\textbf{Lecturer.} Take the $n=2$ shell of hydrogen in a static, uniform electric field. We apply a field $g$, of either sign, along $z$, and an unknown stray field adds to it. The observable is the splitting $S$, the energy between the highest and the lowest level divided by Planck's constant $h$. Here are two runs, made for the exercise and rounded to the last digit shown. The readings $S_-$, $S_0$, $S_+$ belong to $g_j=-L$, $0$, $+L$, with $L=10$ V/cm.

\begin{center}
\begin{tabular}{lccc}
Run & $S_-$ (MHz) & $S_0$ (MHz) & $S_+$ (MHz) \\
\hline
I & 91.7 & 22.6 & 66.3 \\
II & 89.8 & 13.1 & 63.7
\end{tabular}
\end{center}

The stray field is constant within a run and may differ between runs. Each reading is off by at most $\varepsilon=0.05$ MHz, and the applied fields are taken as free of error. Find the dipole moment that couples the levels, find the stray field, and decide whether the levels cross as $g$ varies.

\textbf{Student.} I object before fitting anything. A linear Stark splitting is proportional to the magnitude of the field. That has a kink at zero field, and a kink has no power series. How can perturbation theory in $g$ make sense at a degeneracy?

\textbf{Lecturer.} By Rellich's theorem. Let $H(g)$ be an $N\times N$ matrix, holomorphic near a real point $g_0$ and Hermitian for real $g$. Then its eigenvalues, counted with multiplicity, can be labelled so that each is a convergent power series in $t=g-g_0$ near $t=0$. The eigenvectors can be chosen as convergent power series too, orthonormal for real $g$. Degeneracy at $g_0$ is allowed.

\textbf{Student.} But eigenvalues are roots of a polynomial, and colliding roots produce radicals. The matrix with rows $(0,1)$ and $(t,0)$ is linear in $t$ and has eigenvalues $\pm\sqrt t$.

\textbf{Lecturer.} Those are imaginary for $t<0$, which a Hermitian matrix forbids. In general $\det(E-H)$ is a monic polynomial in $E$ with holomorphic coefficients. By Puiseux's theorem its roots near $t=0$ fall into cycles. A cycle of $p$ roots is given by one convergent series,
\begin{equation}\label{eq:puiseux}
E=\sum_{k=0}^{\infty}\gamma_k\,t^{k/p},
\end{equation}
evaluated at the $p$ values of $t^{1/p}$. For $t>0$ take the positive value. The sum is a real function of the real variable $t^{1/p}$, so every $\gamma_k$ is real. For $t<0$ take $t^{1/p}=|t|^{1/p}\exp(i\pi/p)$. The sum is again real, so every $\gamma_k\exp(i\pi k/p)$ is real. Together these give
\begin{equation}
\gamma_k\sin\frac{\pi k}{p}=0 .
\end{equation}
Thus $\gamma_k$ vanishes unless $p$ divides $k$. The series \eqref{eq:puiseux} contains whole powers of $t$ alone, and the cycle has length $p=1$.

\textbf{Student.} That settles the eigenvalues. A formula for an eigenvector could still vanish at the crossing, and then I cannot normalise it.

\textbf{Lecturer.} Take one analytic eigenvalue $E(g)$, and let $m<N$ be the largest rank of $H-E$ near $g_0$. If $m=0$, any nonzero constant vector serves as $v$. Otherwise choose an $m\times m$ minor that is not identically zero. Set one of the components outside its columns equal to that minor and any others outside to zero, and solve its $m$ rows by Cramer's rule. The resulting holomorphic vector $v$ obeys $(H-E)v=0$ wherever the minor is nonzero, and by continuity at its zeros too.

If $v$ vanishes at $g_0$, divide out the highest power of $t$ common to its components. For real $g$, $v^\dagger v$ is then a power series with positive constant term, so $u=v/\sqrt{v^\dagger v}$ is analytic. Complete $u(g_0)$ to a basis with constant vectors and apply the Gram--Schmidt procedure to $u(g)$ and these vectors; each normalisation is analytic for the same reason. In this basis the Hermitian $H$ splits into $E$ and an analytic Hermitian block of size $N-1$. Induction on $N$ finishes the proof.

\textbf{Student.} Then where has my kink gone?

\textbf{Lecturer.} Write down the model. The electron is spinless and nonrelativistic, with charge $-e$, and the nucleus is fixed. We restrict the perturbation $e\,\mathbf F\cdot\mathbf r$ to the shell, which is first order in the field, and measure energy from the unperturbed level. Put the $x$ axis along the transverse stray field, so that $\mathbf F=(b,0,g-c)$ with $b\ge0$; the axial stray field is $-c$. Parity removes the $s$--$s$ and $p$--$p$ elements. Rotational symmetry leaves one constant, $d=e\langle 2s|z|2p_z\rangle$, which we make positive by the sign of $2s$ and treat as unknown. In the real basis $|s\rangle,|x\rangle,|y\rangle,|z\rangle$ of the orbitals $2s,2p_x,2p_y,2p_z$,
\begin{equation}\label{eq:H}
H=d\begin{pmatrix}0&b&0&g-c\\ b&0&0&0\\ 0&0&0&0\\ g-c&0&0&0\end{pmatrix},
\qquad \det(E-H)=E^2\,(E^2-d^2\rho^2),
\end{equation}
where $\rho=|\mathbf F|=\sqrt{(g-c)^2+b^2}$.

For $b=0$ the levels cross at $g=c$. The analytic branches are $\pm d(g-c)$, with constant eigenvectors $(|s\rangle\pm|z\rangle)/\sqrt2$, while $|x\rangle$ and $|y\rangle$ stay at zero. Sorting the levels by size replaces these branches by $\pm d|g-c|$. Your kink comes from exchanging the labels at the crossing.

For $b>0$ the outer levels $\pm d\rho$ do not meet, and $\rho$ is analytic at every real $g$. Their eigenvectors are
\begin{equation}
u_\pm=\frac1{\sqrt2}\left(|s\rangle\pm\frac{b|x\rangle+(g-c)|z\rangle}{\rho}\right),
\end{equation}
and the zero level has $|y\rangle$ and $[(g-c)|x\rangle-b|z\rangle]/\rho$.

\textbf{Student.} The theorem applies along every straight line in the plane of $F_x$ and $F_z$. Surely the levels are then analytic in both components together.

\textbf{Lecturer.} They are not. Suppose the four levels could be labelled so as to be differentiable at $\mathbf F=0$, and let $\lambda(F_x,F_z)$ be the linear part of one of them. Each level obeys $E(E^2-d^2\rho^2)=0$, and the terms of third degree give
\begin{equation}
\lambda\,\bigl[\lambda^2-d^2(F_x^2+F_z^2)\bigr]=0
\end{equation}
as a polynomial identity. A real linear form in two variables vanishes on a line, whereas $F_x^2+F_z^2$ vanishes at the origin alone. The bracket is therefore not the zero polynomial, and $\lambda=0$ for all four levels. But their squares sum to $\operatorname{tr}H^2=2d^2(F_x^2+F_z^2)$, a contradiction. The outer levels form a double cone, and the theorem fails for two parameters.

\textbf{Student.} With one parameter, at least, I can fit a Taylor series about $g=0$ to the readings.

\textbf{Lecturer.} The theorem does not say how far that series converges. For $b>0$, $\rho^2=(g-c-ib)(g-c+ib)$ has simple zeros at $g=c\pm ib$. There $H$ is not Hermitian, and the outer levels have branch points with $p=2$. The radius of convergence about $g=0$ is $\sqrt{c^2+b^2}$, which we do not yet know. Square the splitting instead. With $\kappa=2d/h$ and $w=b^2$, equation \eqref{eq:H} gives a polynomial,
\begin{equation}\label{eq:parabola}
Y(g)\equiv S^2=\kappa^2\bigl[(g-c)^2+w\bigr],
\end{equation}
whether the levels cross or not. Its second difference, its first difference and its central value yield in turn
\begin{equation}\label{eq:inverse}
\kappa^2=\frac{S_+^2+S_-^2-2S_0^2}{2L^2},\qquad
c=\frac{S_-^2-S_+^2}{4L\kappa^2},\qquad
w=\frac{S_0^2}{\kappa^2}-c^2 .
\end{equation}
The direction of the transverse field about the $z$ axis does not enter the spectrum and remains undetermined.

\textbf{Student.} Three readings and three unknowns leave no residual. How would I know what the answers are worth?

\textbf{Lecturer.} Carry the reading errors through. The parabola is $Y(g)=\sum_j\ell_j(g)S_j^2$, with the Lagrange polynomials
\begin{equation}
\ell_\pm(g)=\frac{g(g\pm L)}{2L^2},\qquad \ell_0(g)=1-\frac{g^2}{L^2}.
\end{equation}
Vary this form and \eqref{eq:parabola} to first order in the errors $\delta S_j$:
\begin{equation}
2\sum_j\ell_j(g)S_j\,\delta S_j
=2\kappa\,\delta\kappa\,\bigl[(g-c)^2+w\bigr]-2\kappa^2(g-c)\,\delta c+\kappa^2\,\delta w .
\end{equation}
This holds for every $g$. Compare the second derivative, the first derivative and the value at $g=c$, with primes denoting derivatives in $g$:
\begin{equation}\label{eq:errors}
\begin{aligned}
\delta\kappa&=\frac1{2\kappa}\sum_j\ell_j''\,S_j\,\delta S_j,\\
\delta c&=-\frac1{\kappa^2}\sum_j\ell_j'(c)\,S_j\,\delta S_j,\\
\delta w&=\frac1{\kappa^2}\sum_j\bigl[2\ell_j(c)-w\,\ell_j''\bigr]S_j\,\delta S_j .
\end{aligned}
\end{equation}
The worst case has $\delta S_j=\pm\varepsilon$ with all terms of one sign. So the first-order bound on a parameter $q$ is $\Delta q=\varepsilon\sum_j|\partial q/\partial S_j|$. Equations \eqref{eq:inverse} and \eqref{eq:errors} give the following, with $d=h\kappa/2$ and $a_0$ the Bohr radius.

\begin{center}
\begin{tabular}{lcc}
 & Run I & Run II \\
\hline
$\kappa$ (MHz cm/V) & $7.6756\pm 0.0066$ & $7.6741\pm 0.0059$ \\
$d/(ea_0)$ & $2.9994\pm 0.0026$ & $2.9988\pm 0.0023$ \\
$c$ (V/cm) & $1.7030\pm 0.0070$ & $1.7007\pm 0.0065$ \\
$w$ (V$^2$/cm$^2$) & $5.769\pm 0.063$ & $0.022\pm 0.043$
\end{tabular}
\end{center}

\textbf{Student.} The dipole has to agree with the wavefunctions as well. With $r$ in units of $a_0$, the radial functions are $(r-2)\exp(-r/2)/\sqrt8$ and $r\exp(-r/2)/\sqrt{24}$, and the angular integral is $1/\sqrt3$. Hence
\begin{equation}
d=\frac{ea_0}{24}\int_0^\infty(r-2)\,r^4\exp(-r)\,dr=\frac{5!-2\cdot4!}{24}\,ea_0=3ea_0 .
\end{equation}

\textbf{Lecturer.} Both intervals contain that value, which the inversion did not use. In run I, $w$ exceeds its error bound, so the crossing is avoided. With $\Delta b=\Delta w/(2b)$ we get $b=2.402\pm 0.013$ V/cm. The radius of convergence about $g=0$ is $\sqrt{c^2+w}=S_0/\kappa=2.94$ V/cm. That is less than $L$, so your Taylor series would diverge at both outer readings.

\textbf{Student.} And run II gives $b=\sqrt w=0.147$ V/cm. Its crossing is avoided too.

\textbf{Lecturer.} That does not follow, because its interval for $w$ contains zero. These readings give $0\le b\le\sqrt{w+\Delta w}=0.25$ V/cm. Test the crossing directly with Rellich's labelling. If $b=0$ and $0<c<L$, the analytic branch $\kappa(c-g)$ takes the values $S_-$, $S_0$, $-S_+$. It is a straight line, so its second difference
\begin{equation}
T=S_--2S_0-S_+
\end{equation}
must vanish to within $4\varepsilon=0.2$ MHz. Run I has $T=-19.8$ MHz and fails. Run II has $T=-0.1$ MHz and is compatible with a crossing.

The applied field $g$ varies in the plot, which shows the readings and the splitting $S$ from \eqref{eq:parabola}, with $\kappa$, $c$ and $w$ fixed at each run's fitted values. Run I has a rounded minimum of $\kappa b=18.4$ MHz, while run II can hardly be told from the kink $\kappa|g-c|$ of a true crossing. Its curve lies $1.1$ MHz above that kink at $g=c$, but less than $\varepsilon$ above it at the three fields where we took readings.

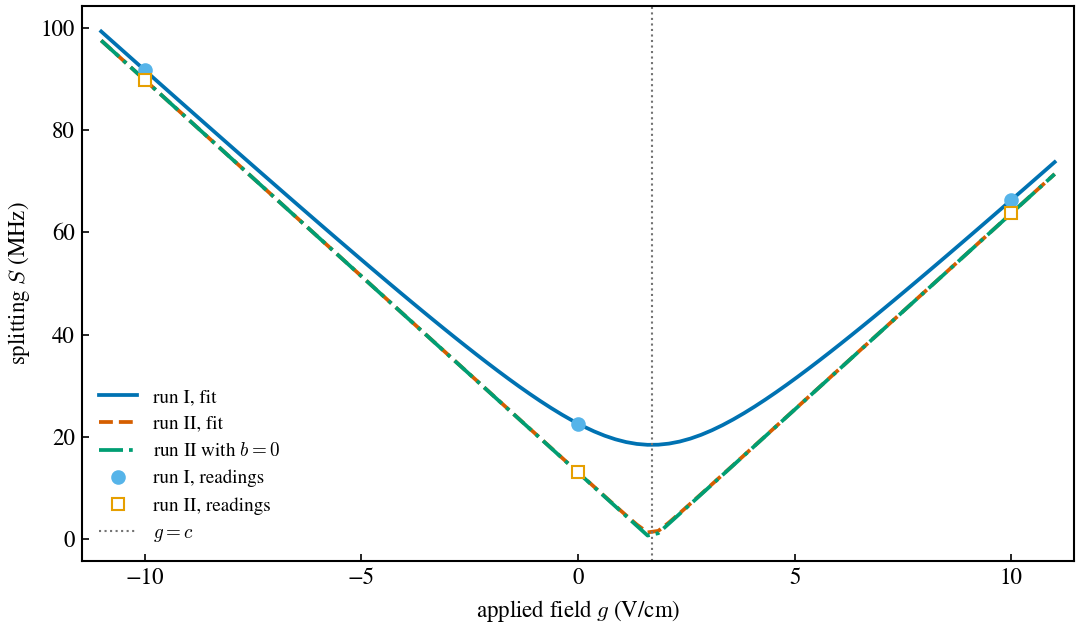

\textbf{Student.} But a reading error corresponds to a field of $\varepsilon/\kappa=0.0065$ V/cm. Why is the bound on $b$ so much wider?

\textbf{Lecturer.} Put $w=0$ and $S_j=\kappa|g_j-c|$ in \eqref{eq:errors}, with $0<c<L$. The products $|\ell_j(c)|\,|g_j-c|$ are $c(1-c^2/L^2)$ for the central reading and half of that for each outer one. Therefore
\begin{equation}
\Delta w=\frac{4\varepsilon c}{\kappa}\left(1-\frac{c^2}{L^2}\right).
\end{equation}
The transverse field that these three readings can resolve is $\sqrt{\Delta w}$, proportional to $\sqrt\varepsilon$. Gaining a factor of ten in $b$ costs a factor of a hundred in $\varepsilon$.

\textbf{Student.} So a square root has returned, in a Hermitian problem.

\textbf{Lecturer.} It is in the inverse map. At fixed $g\ne c$ the splitting is analytic in $b$, as the theorem requires, and it is even:
\begin{equation}
S=\kappa|g-c|+\frac{\kappa\,b^2}{2|g-c|}+O(b^4),\qquad b<|g-c| .
\end{equation}
Solving for $b$ takes a square root. The coefficient of $b^2$ diverges as $g\to c$, where the line traced by varying $b$ passes through the apex of the cone. On that line $S=\kappa b$, and an error $\varepsilon$ in the reading becomes $\varepsilon/\kappa$ in $b$.

\textbf{Student.} Then run II needs a reading at the inferred $c$.

\textbf{Lecturer.} Here is one, also made for the exercise and with the same $\varepsilon$: $S_4=0.3$ MHz at $g_4=1.7$ V/cm. By \eqref{eq:parabola}, $b^2=S_4^2/\kappa^2-(g_4-c)^2$. Taking each quantity at the unfavourable end of its interval, with the first-order bounds $\Delta\kappa$ and $\Delta c$, gives
\begin{equation}
\left(\frac{S_4-\varepsilon}{\kappa+\Delta\kappa}\right)^2-\bigl(|g_4-c|+\Delta c\bigr)^2\le b^2\le\left(\frac{S_4+\varepsilon}{\kappa-\Delta\kappa}\right)^2 .
\end{equation}
So $b$ lies between $0.032$ and $0.046$ V/cm. This interval is inside the one allowed by the three earlier readings, and your estimate $\sqrt w$ lies above it. It excludes zero, so the crossing in run II is avoided as well.